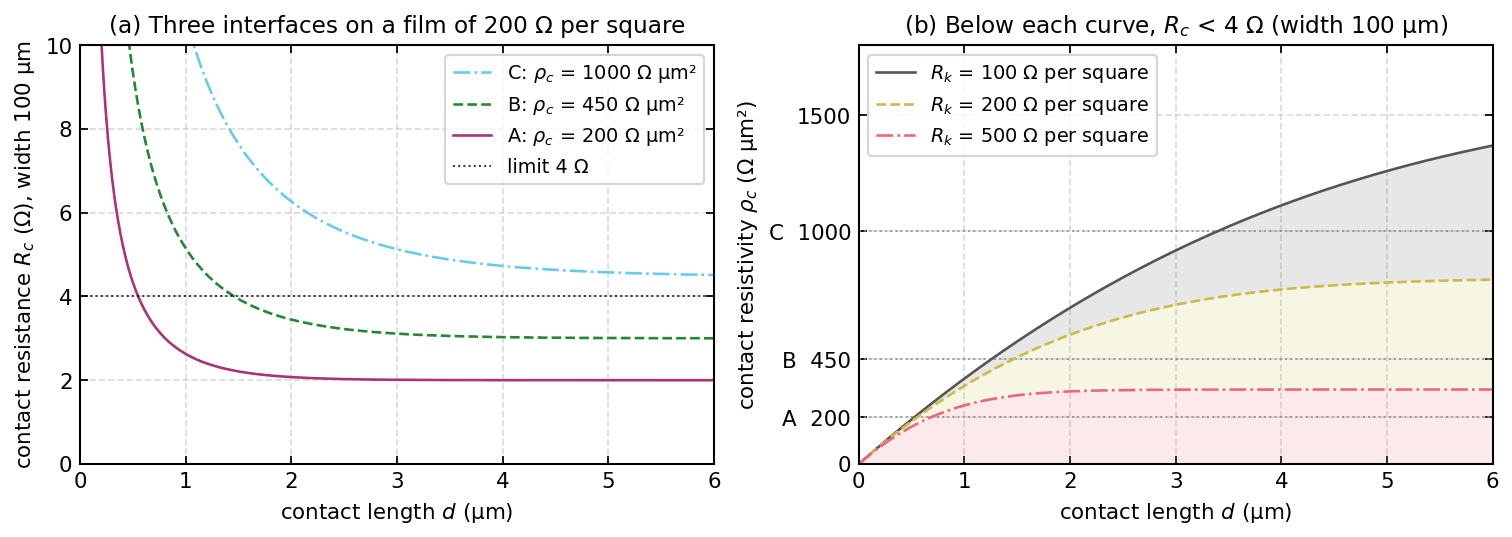

Suppose a metal strip 100 µm wide must contact a thin film with a resistance below 4 Ω, and the only interface available is C. How long should the strip be? In panel (a), follow the light-blue curve to the right: it flattens before it reaches the dotted limit. Current leaves the film mostly near the front edge of the metal, so added length at the back soon carries almost none.

For an ideally conducting metal on a thin film, the resistance of a long contact settles at $\sqrt{R_k\rho_c}/W$, where $R_k$ is the sheet resistance of the film under the metal, $\rho_c$ the contact resistivity of the interface and $W$ the width. The limit $R_{\max}$ can therefore be met only if

$$\rho_c<\frac{(R_{\max}W)^2}{R_k}.$$

With 200 Ω per square the ceiling is $(4\times100)^2/200=800\ \Omega\,\mu\mathrm{m}^2$, too low for C. Halving $R_k$ doubles it, and C becomes usable. The shortest permitted strip is found in panel (b), where the line for C meets the solid grey curve; choose a length to the right of that point.

Near the origin the three curves merge. If space forces a very short contact, a better film gains little: spend the effort on lowering $\rho_c$.